# What a wrong cross-section does to the vaporisation enthalpy of germanium

Dear colleague,

Suppose every germanium pressure in your series is too high by the same factor $f$. The enthalpy taken from the slope of $\ln p$ against $1/T$ then keeps its value, while each third-law enthalpy moves by $-RT\ln f$. Since this shift is proportional to $T$, the third-law values also acquire a false trend with temperature. Below I derive both statements, show how to recover $f$ from the data, and work out how much scatter that recovery tolerates.

## 1. Premises and conventions

The process is

$$\mathrm{Ge(s)}\rightarrow\mathrm{Ge(g)},$$

and all molar quantities refer to one mole of it as written. The symbol $\Delta$ means gas minus solid. I assume the following.

1. The solid is pure and in equilibrium with its vapour in the cell at every measured temperature $T$.
2. The vapour species is the germanium atom, it behaves as an ideal gas, and the recorded Ge$^+$ current comes from it alone.
3. The molar volume of the solid is set to zero, so its chemical potential does not depend on pressure.
4. Temperatures are correct, and the electron energy and instrument settings stay fixed during the series.

The standard pressure is $p^\circ$, and $K=p/p^\circ$. A prime marks a quantity obtained from the wrongly calibrated pressures.

## 2. From the cross-section to the factor $f$

The atom density in the cell is $p/(k_\mathrm{B}T)$. The density of the effusing beam in the ion source is a fixed geometric fraction of it. Let the ion current $I$ be proportional to that density and to the ionisation cross-section $\sigma$. Then $I\propto\sigma p/T$, or

$$p=\frac{kIT}{\sigma},$$

where the instrument constant $k$ is taken as known independently of the germanium cross-section. If you enter $\sigma'$ in place of $\sigma$, you obtain

$$p'=\frac{kIT}{\sigma'}=f\,p,\qquad f=\frac{\sigma}{\sigma'}.$$

A cross-section entered too small gives $f>1$, hence pressures that are too high. By premise 4 both cross-sections are constants of the series, so $f$ does not depend on $T$. Therefore

$$\ln K'=\ln K+\ln f. \tag{1}$$

Everything that follows comes from this constant added to $\ln K$.

## 3. The second-law enthalpy

At equilibrium the chemical potentials of solid and gas are equal:

$$G_s(T)=G_g^\circ(T)+RT\ln K .$$

With $\Delta G^\circ=G_g^\circ-G_s$ this is

$$\ln K=-\frac{\Delta G^\circ}{RT}. \tag{2}$$

From $G=H-TS$ and $dG/dT=-S$ at constant pressure,

$$\frac{d}{dT}\frac{G}{T}=-\frac{S}{T}-\frac{G}{T^2}=-\frac{H}{T^2}.$$

Since $d(1/T)=-dT/T^2$, the derivative of $G/T$ with respect to $1/T$ is $H$. Applied to gas minus solid, with (2), this gives

$$\Delta H^\circ(T)=-R\,\frac{d\ln K}{d(1/T)}. \tag{3}$$

Insert (1). The derivative of the constant $\ln f$ is zero, so the apparent second-law enthalpy equals the true one at each temperature.

The error has gone into the entropy. From (1) and (2), $\Delta G^{\circ\prime}=\Delta G^\circ-RT\ln f$, and therefore

$$\Delta S^{\circ\prime}=\frac{\Delta H^\circ-\Delta G^{\circ\prime}}{T}=\Delta S^\circ+R\ln f .$$

### The same statement for a fitted line

You fit a line to $n$ points, so the result has to hold for the fit as well as for the tangent. Write $u_i=1/T_i$, $L_i=\ln K_i$, and let $\bar u$ be the mean of the $u_i$. The unweighted least-squares slope is

$$b=\frac{\sum_i(u_i-\bar u)L_i}{S_u},\qquad S_u=\sum_i(u_i-\bar u)^2 .$$

Replacing $L_i$ by $L_i+\ln f$ adds $\ln f\sum_i(u_i-\bar u)=0$ to the numerator. The slope is unchanged, whether or not the points lie on a straight line, and the intercept rises by $\ln f$.

To see which enthalpy the slope represents, rewrite it in terms of pairs:

$$b=\frac{\sum_{i<j}(u_i-u_j)(L_i-L_j)}{\sum_{i<j}(u_i-u_j)^2}. \tag{4}$$

This follows because $\sum_{i<j}(u_i-u_j)(L_i-L_j)=n\sum_i(u_i-\bar u)L_i$, and the same identity with $L=u$ gives the denominator. Equation (4) is a weighted mean of the chord slopes $(L_i-L_j)/(u_i-u_j)$, with positive weights $(u_i-u_j)^2$ for distinct temperatures.

For error-free data, the mean value theorem and (3) make each chord slope equal to $-\Delta H^\circ/R$ at a temperature between $T_i$ and $T_j$. As $\Delta H^\circ(T)$ is continuous, the weighted mean is also attained somewhere in the measured range. So $-Rb$ is $\Delta H^\circ$ at a temperature inside your interval, and the factor $f$ does not alter it.

## 4. The third-law enthalpy

Here the entropy information is supplied from outside. Choose a reference temperature $T_0$ and define for each phase

$$\Phi(T)=-\frac{G^\circ(T)-H^\circ(T_0)}{T}.$$

Taking gas minus solid and solving for the free energy,

$$\Delta G^\circ(T)=\Delta H^\circ(T_0)-T\,\Delta\Phi(T).$$

Equate this to $-RT\ln K$ from (2):

$$\Delta H^\circ(T_0)=T\left[\Delta\Phi(T)-R\ln K\right]. \tag{5}$$

Each pressure thus gives its own value of one and the same constant. With the wrong pressures, (1) turns (5) into

$$\boxed{\;\Delta H'_{\mathrm{III}}(T)=\Delta H^\circ(T_0)-RT\ln f\;} \tag{6}$$

For $f>1$ every value is too low. The values also fall with increasing temperature, with slope

$$\frac{d\,\Delta H'_{\mathrm{III}}}{dT}=-R\ln f. \tag{7}$$

For $f<1$ both signs reverse.

Across a series from $T_1$ to $T_n$ the drift has magnitude $R(T_n-T_1)|\ln f|$, while the mean shift has magnitude $R\bar T|\ln f|$. Their ratio is $(T_n-T_1)/\bar T$. In a range that is narrow compared with its mean temperature, the third-law values therefore agree with one another much better than they agree with the truth.

## 5. Recovering $f$ from the series

Divide the apparent third-law enthalpy by $T$ and call the result $y$:

$$y_i=\Delta\Phi(T_i)-R\ln K'_i=\Delta H^\circ(T_0)\,u_i-R\ln f. \tag{8}$$

This is a straight line in $u=1/T$. Its slope is the enthalpy at $T_0$, free of the calibration error. Its intercept is $a=-R\ln f$, so that

$$f=e^{-a/R},\qquad \sigma=f\sigma' .$$

Equation (8) also shows how the two methods differ. The third-law method joins each point to the origin and takes the slope of that ray. The second-law method, in this reduced form, lets the line choose its intercept.

Two conditions govern the interpretation of $a$.

**The function $\Delta\Phi$ must be right.** If the $\Delta\Phi$ you use is too large by a constant $\delta$, then (8) has the intercept $\delta-R\ln f$. The pressure data determine this combination and cannot separate its two parts.

**The factor must be constant.** If $f$ depends on temperature, (3) gives

$$\Delta H'_{\mathrm{II}}=\Delta H^\circ-R\,\frac{d\ln f}{d(1/T)}=\Delta H^\circ+RT^2\,\frac{d\ln f}{dT}.$$

An instance is a plot of $\ln I$ in place of $\ln(IT)$. It corresponds to $f\propto1/T$ and lowers the second-law enthalpy by $RT$.

## 6. How scatter limits the test

Let the measured $\ln p_i$ carry independent random errors of zero mean and common standard deviation $s$, while the $T_i$ and $\Delta\Phi$ are exact. Each $y_i$ then has standard deviation $Rs$. The slope of (8) is a linear combination of the $y_i$ with coefficients $(u_i-\bar u)/S_u$, whose squares sum to $1/S_u$. Hence

$$s(\Delta H_{\mathrm{II}})=\frac{Rs}{\sqrt{S_u}}. \tag{9}$$

The intercept is $a=\bar y-\bar u\,\Delta H_{\mathrm{II}}$. The covariance of $\bar y$ with the slope is proportional to $\sum_i(u_i-\bar u)=0$, so the two variances add. Dividing by $R$,

$$s(\ln f)=s\sqrt{\frac1n+\frac{\bar u^2}{S_u}}. \tag{10}$$

A single third-law value has the random error $RTs$, from (5). The slope method removes the systematic error at the price of the random error (9).

## 7. Numerical illustration: a germanium series

Take $n=5$ temperatures from 1100 K to 1200 K, with $p^\circ$ = 100 kPa and the reference temperature $T_0=0$. I generate true pressures from a model, multiply them by $f$, and analyse them as you would.

**Solid.** I use a Debye solid at fixed volume with the compiled Debye temperature $\theta$ = 373 K (Råsander 2015). With $x=\theta/T$, summing the harmonic free energy over the Debye spectrum gives

$$G_s(T)-H_s(0)=\frac{9RT}{x^3}\int_0^x t^2\ln(1-e^{-t})\,dt .$$

Integration by parts turns this into

$$\Phi_s=R\left[D(x)-3\ln(1-e^{-x})\right],\qquad D(x)=\frac{3}{x^3}\int_0^x\frac{t^3\,dt}{e^t-1}.$$

**Gas.** The atomic mass is $m$ = 72.63 amu. The model atom has electronic levels of degeneracy 1, 3 and 5 at assumed energies of 0, $\varepsilon_1$ = 70 meV and $\varepsilon_2$ = 175 meV. For an ideal gas with classical translation,

$$\Phi_g=R\ln\left[\left(\frac{2\pi mk_\mathrm{B}T}{h^2}\right)^{3/2}\frac{k_\mathrm{B}T}{p^\circ}\,q\right],\qquad q=1+3e^{-\varepsilon_1/k_\mathrm{B}T}+5e^{-\varepsilon_2/k_\mathrm{B}T}.$$

**Enthalpy and calibration.** The true enthalpy is assumed to be $\Delta H^\circ(0)$ = 370 kJ/mol. The true cross-section is assumed to be 7.5 Å$^2$ and the entered one 5.0 Å$^2$, so $f$ = 1.5. The results below belong to this model.

By (5) the true pressure is $p=p^\circ\exp[\Delta\Phi/R-\Delta H^\circ(0)/(RT)]$. The last column applies (5) to the wrong pressure $p'=fp$.

| $T$ / K | true $p$ / Pa | apparent $p'$ / Pa | $\Delta H'_{\mathrm{III}}$ / (kJ/mol) |
|---|---|---|---|
| 1100 | 5.53 × 10⁻⁶ | 8.29 × 10⁻⁶ | 366.29 |
| 1125 | 1.38 × 10⁻⁵ | 2.07 × 10⁻⁵ | 366.21 |
| 1150 | 3.30 × 10⁻⁵ | 4.95 × 10⁻⁵ | 366.12 |
| 1175 | 7.62 × 10⁻⁵ | 1.14 × 10⁻⁴ | 366.04 |
| 1200 | 1.70 × 10⁻⁴ | 2.55 × 10⁻⁴ | 365.95 |

**Third law.** The mean value is too low by 3.88 kJ/mol. A line through the last column against $T$ has the slope −3.37 J/(K mol), which is $-R\ln f$ as (7) requires. From the first row to the last the values fall by 0.337 kJ/mol.

**Second law.** The slope of $\ln p'$ against $1/T$ gives 375.88 kJ/mol, and the true pressures give 375.88 kJ/mol. This is an enthalpy inside the measured range, so it is to be compared with the model's $\Delta H^\circ(T)$ and not with its value at 0 K. The gas contributes $\tfrac52RT$ plus its mean electronic energy, and the solid contributes $3RT\,D(x)$:

$$\Delta H^\circ(T)=\Delta H^\circ(0)+\tfrac52RT+\frac{N_\mathrm{A}}{q}\left(3\varepsilon_1e^{-\varepsilon_1/k_\mathrm{B}T}+5\varepsilon_2e^{-\varepsilon_2/k_\mathrm{B}T}\right)-3RT\,D(x).$$

At 1150 K this is 375.88 kJ/mol.

**Reduced line.** The fit of (8) returns the slope 370.00 kJ/mol, which is the assumed enthalpy at 0 K. Its intercept is −3.37 J/(K mol), from which $f$ = 1.50. Multiplying the entered cross-section by this factor restores 7.50 Å$^2$.

**With scatter.** Now let $\ln p$ have an assumed standard deviation $s$ = 0.05. The random error of one third-law value at 1150 K is 0.478 kJ/mol, larger than the whole false drift across the table. Equation (10) gives $s(\ln f)$ = 0.727, against a true $\ln f$ of 0.405. The standard error thus exceeds the quantity sought. By (9) the second-law enthalpy has a standard error of 6.94 kJ/mol, which also exceeds the third-law calibration error.

The standard error of the second-law enthalpy is compared here with the calibration error of the mean third-law enthalpy as the scatter $s$ varies, for the same five temperatures and $f$ = 1.5. The two are equal at $s$ = 0.028: with less scatter the slope has the smaller error, with more scatter the larger. The random error of a single third-law value, drawn for 1150 K, rises much more slowly with $s$.

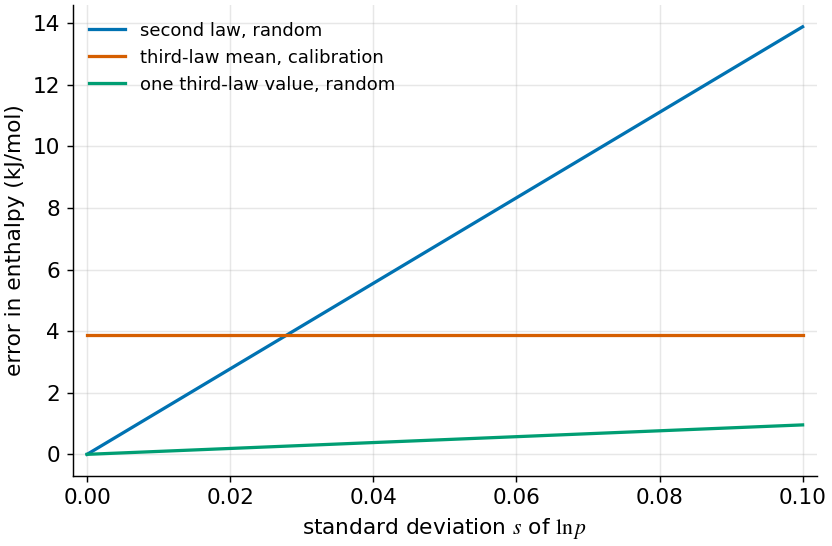

For a series with these temperatures and this scatter, then, a flat set of third-law enthalpies does not certify the cross-section. The slope is free of the calibration error, but its random error is here the larger of the two. An independent determination of $\sigma$ removes the third-law shift directly: divide the pressures by $f$, or equivalently add $RT\ln f$ to each third-law enthalpy.